Question

I have a silicon (110) wafer, 500 µm thick and 50 mm in radius, with 1 µm of thermal oxide on one face. The film stress is the same in every in-plane direction, yet I am told that the wafer takes two different curvatures, along [001] and along [1-10]. What sets their ratio, how do the curvatures scale with film force, thickness and radius, and where do the simple laws give way to others?

Answer

For a thin film and small deflection, the ratio depends on the wafer's elastic compliances alone:

ρ ≡ κ[1-10]/κ[001] = (2s₁₁ + 6s₁₂ + s₄₄) / [4(s₁₁ + s₁₂)]

For silicon this is 0.681. Film force and wafer thickness cancel. They come back through two further groups, the thickness ratio t/h and the deflection divided by h.

PREMISES AND SIGNS

The wafer is a uniform cubic crystal of thickness h and radius R with free edges. The oxide is an isotropic elastic film of thickness t, perfectly bonded. Its stress on a flat, unstrained wafer is σ, equal in all in-plane directions, and f = σt is the film force per unit length. Tension is positive, and positive curvature is concave on the film side. Slopes are small and both layers are in plane stress. I take x along [001] and y along [1-10], and write κ₁ and κ₂ for the curvatures along them.

WHERE THE RATIO COMES FROM

Apply a unit equibiaxial stress in the wafer plane. In the cubic axes its components are σ₁₁ = σ₂₂ = 1/2, σ₁₂ = −1/2, σ₃₃ = 1, the others zero. Hooke's law gives

ε₁₁ = ε₂₂ = (s₁₁ + 3s₁₂)/2, ε₃₃ = s₁₁ + s₁₂, ε₁₂ = −s₄₄/4.

The strain along [001] is ε₃₃. The strain along [1-10] is (ε₁₁ + ε₂₂)/2 − ε₁₂. Call them

a = s₁₁ + s₁₂
b = (2s₁₁ + 6s₁₂ + s₄₄)/4

The shear between the two directions vanishes, so there is no twist in these axes.

A thin film acts at a distance h/2 from the wafer's mid-plane and exerts the moment fh/2 per unit length in both directions. A linear stress profile of surface value s carries the moment sh²/6, and its surface strain is κh/2. Hence

κ₁ = 6fa/h², κ₂ = 6fb/h², ρ = b/a.

DIMENSIONAL ANALYSIS

With the film thin and the deflection small, the inputs are f, h and the three compliances. Dimensions allow κh to depend on fs₁₁/h, s₁₂/s₁₁ and s₄₄/s₁₁. Linearity in f then fixes κ ∝ fs₁₁/h², and ρ can depend on two pure numbers. Convenient ones are

ν = −s₁₂/s₁₁ (Poisson's ratio for a pull along a cube axis)
A = 2(s₁₁ − s₁₂)/s₄₄ (the Zener anisotropy ratio)

Elastic stability requires −1 < ν < 1/2 and A > 0. Substitution gives

ρ = 1 + [(1 + ν)/(2(1 − ν))] (1/A − 1).

The prefactor is positive, so in this limit ρ = 1 if and only if A = 1, which means s₄₄ = 2(s₁₁ − s₁₂).

REGIMES OF THE ANISOTROPY A

• Near A = 1: ρ ≈ 1 − [(1 + ν)/(2(1 − ν))](A − 1).
• Small A: ρ ≈ (1 + ν)/[2(1 − ν)A], with the constant correction (1 − 3ν)/[2(1 − ν)].
• Large A: the two terms swap roles. The constant is the limit and the 1/A term is the correction.

For ν < 1/3 the two terms are equal at A = (1 + ν)/(1 − 3ν), which is the crossover. For ν > 1/3 the constant is negative, and ρ passes through zero at A = (1 + ν)/(3ν − 1). Beyond that point the wafer is a saddle, although the film pulls equally in all directions.

REGIMES OF POISSON'S RATIO ν

• ν near −1: ρ ≈ 1 + (1 + ν)(1/A − 1)/4. The anisotropy drops out at the limit.
• ν near 0: ρ ≈ (1 + 1/A)/2 + ν(1/A − 1).
• ν near 1/2: ρ ≈ (3/2)(1/A) − 1/2 − 4(1/2 − ν)(1/A − 1). At the limit itself the saddle begins at A = 3.

REGIMES OF THE FILM THICKNESS t/h

Keep the deflection small, and let the film have Young's modulus E and Poisson's ratio n. Write in-plane normal strains and forces as two-component vectors, with 𝟏 = (1, 1). The wafer's compliance matrix S has the rows (s₁₁, s₁₂) and (s₁₂, c), where c = b − s₁₂ is the compliance for a pull along [1-10]. Let D = s₁₁c − s₁₂² be its determinant, Q = S⁻¹, and let Q_f = S_f⁻¹ be the film's stiffness matrix. The mismatch strain is m = σ(1 − n)/E.

If e is the wafer's mid-plane strain and N the film force, balance of force and moment reads

hQe = −N
N = tQ_f[e + m𝟏 − κ(h + t)/2]
(h³/12)Qκ + (t³/12)Q_fκ = N(h + t)/2

Thin film. At lowest order N = f𝟏, e = −fS𝟏/h and κ = 6fS𝟏/h². Putting these back into N gives N ≈ f[𝟏 − 4(t/h)Q_fS𝟏], and so

κ ≈ (6f/h²) S[(1 + t/h)𝟏 − 4(t/h)Q_fS𝟏].

The relaxed film force is no longer equibiaxial in general. Dividing the components,

κ₂/κ₁ ≈ ρ(1 + 4δt/h)
δ = [E/(1 − n²)] [s₁₁ − c + s₁₂(ρ − 1/ρ) + n(s₁₁ρ − c/ρ)]

Thick film. Exchanging the layers reverses both the mismatch and the side on which the thin layer sits, so the sign of κ is kept:

κ ≈ (6mh/t²) S_f[(1 + h/t)Q𝟏 − 4(h/t)QS_fQ𝟏].

For h/t → 0 the ratio tends to

κ₂/κ₁ → [(s₁₁ − s₁₂) − n(c − s₁₂)] / [(c − s₁₂) − n(s₁₁ − s₁₂)].

Crossover. Ask when κ = K𝟏 is possible. The moment equation then gives N = K(h³Q𝟏 + t³Q_f𝟏)/[6(h + t)]. The force equations require S_fN/t + SN/h to have equal components. The difference of its components is proportional to

(s₁₁ − c) [ (t³/h) E/(1 − n) − (h³/t)(1 + n)/(ED) ].

If s₁₁ = c, the case A = 1, it vanishes at every thickness. Otherwise it vanishes at

t/h = [(1 − n²)/(E²D)]^(1/4) = (det Q / det Q_f)^(1/4).

An anisotropic wafer can therefore bend with equal curvatures, at this one thickness ratio, whatever the mismatch, as long as the deflection stays small.

REGIMES OF THE FORCE f AND THE RADIUS R

Return to t ≪ h. If κ₁κ₂ ≠ 0, the wafer must stretch in order to bend. I restrict the shape to uniform curvatures, w = (κ₁x² + κ₂y²)/2. The stretching stresses follow from a stress function F through σ_x = ∂²F/∂y², σ_y = ∂²F/∂x², τ = −∂²F/∂x∂y. Compatibility of the strains is

s₁₁ ∂⁴F/∂y⁴ + (2s₁₂ + s₄₄) ∂⁴F/∂x²∂y² + c ∂⁴F/∂x⁴ = −κ₁κ₂.

With p = 3(s₁₁ + c) + 2s₁₂ + s₄₄, the solution with a traction-free circular edge is

F = −κ₁κ₂(R² − x² − y²)²/(8p).

Its elastic energy, averaged over the disc, joins the bending energy and the work term. Per unit area, up to a constant,

U = (h/12)[h²κ·Qκ/2 + R⁴κ₁²κ₂²/(4p) − 6f(κ₁ + κ₂)].

Set both derivatives of U to zero and subtract them to remove f. With y = κ₂/κ₁ from here on, the result is

(κ₁/κ_c)² ≡ u = (ρ − y)/[y(1 − y)], κ_c = (h/R²)√(2ap/D).

For 0 < ρ < 1, u rises steadily from 0 to infinity as y falls from ρ to 0, because the logarithmic derivative −1/(ρ − y) − 1/y + 1/(1 − y) is negative. On this branch:

• Small u: y ≈ ρ[1 − (1 − ρ)u].
• Large u: y ≈ ρ/u − ρ(1 − ρ)/u², and κ₁ ≈ (6fD/(ch²))(1 − ρ/u). The wafer tends to a cylinder curved along [001].
• The leading terms meet at u = 1, where y = 1 − √(1 − ρ).

The small-deflection law reaches κ_c at the force f_c = h²κ_c/(6a), which scales as h³/R². At fixed force, the crossover thickness therefore scales as R^(2/3).

At u = 1, where the two leading terms meet, the full curvature ratio y has already fallen to 0.435, below their common value ρ. The plot shows y against u for a thin film on silicon, with ρ fixed at 0.681. Away from the crossover the full result joins the constant ρ on the left and ρ/u on the right.

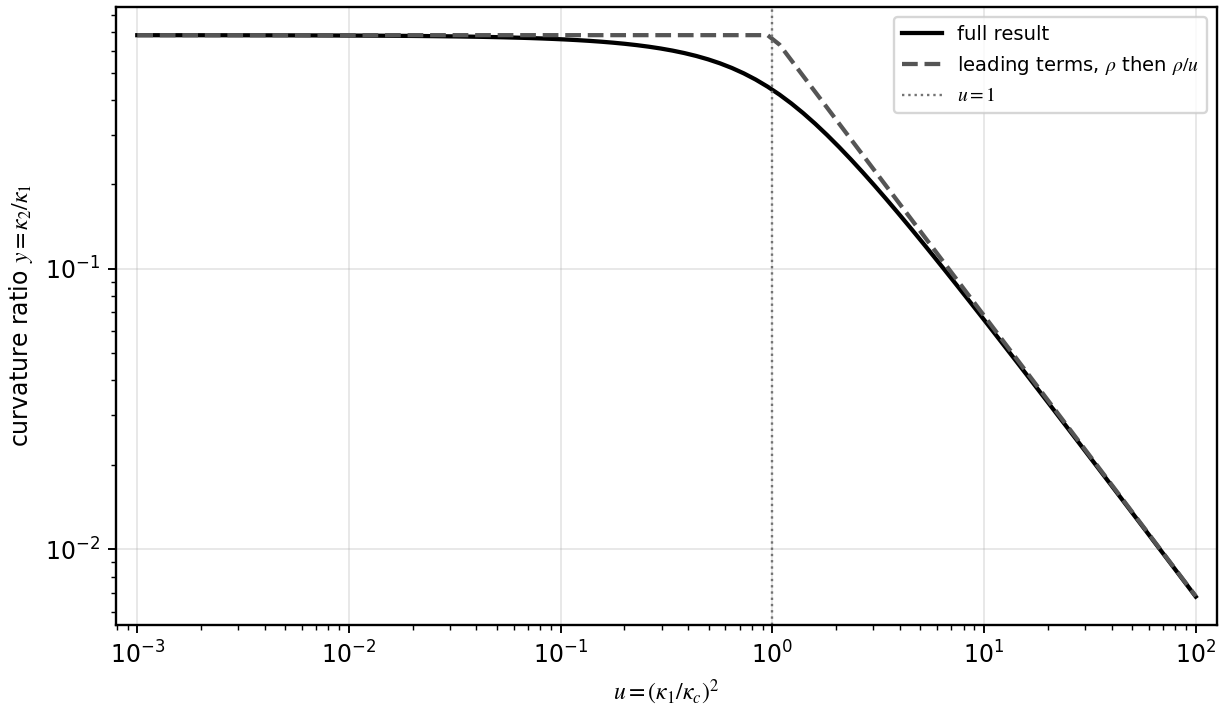

NUMBERS FOR THE OXIDISED SILICON WAFER

The compiled stiffnesses (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. They convert through

s₁₁ = (C₁₁ + C₁₂)/Δ, s₁₂ = −C₁₂/Δ, s₄₄ = 1/C₄₄, Δ = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂).

This gives ν = 0.279, A = 1.56 and ρ = 0.681. The crossover in A for this ν is at 7.77, so silicon lies on its small-A side. The linear formula around A = 1 would give 0.501, which is too low.

For the oxide I assume σ = −300 MPa, E = 70 GPa and n = 0.17. The results below that use them belong to this model film.

Film force: f = −300 N/m
Curvature along [001]: −0.0400 m⁻¹
Curvature along [1-10]: −0.0272 m⁻¹
Edge height relative to the centre, along [001]: 49.9 µm in magnitude
Edge height relative to the centre, along [1-10]: 34.0 µm in magnitude

The negative signs mean that the oxide face is convex.

Film thickness: the correction 4δt/h raises the ratio by 0.17 percent. Equal curvatures would need t/h = 1.48. In the thick-film limit the ratio is 1.32, so the more strongly curved direction has changed.

Deflection: u = 0.0030, and stretching lowers the ratio by 0.096 percent. The crossover curvature κ_c is 0.730 m⁻¹, an edge height of 1.82 wafer thicknesses along [001]. The corresponding force f_c is 5480 N/m. With your film force and radius, u = 1 in the small-deflection law is reached by thinning the wafer to 190 µm. With your film force and thickness, it is reached at a radius of 214 mm.

Both corrections are below one percent here. Your wafer is in the thin-film, small-deflection regime, and its curvature along [1-10] is 0.681 times that along [001].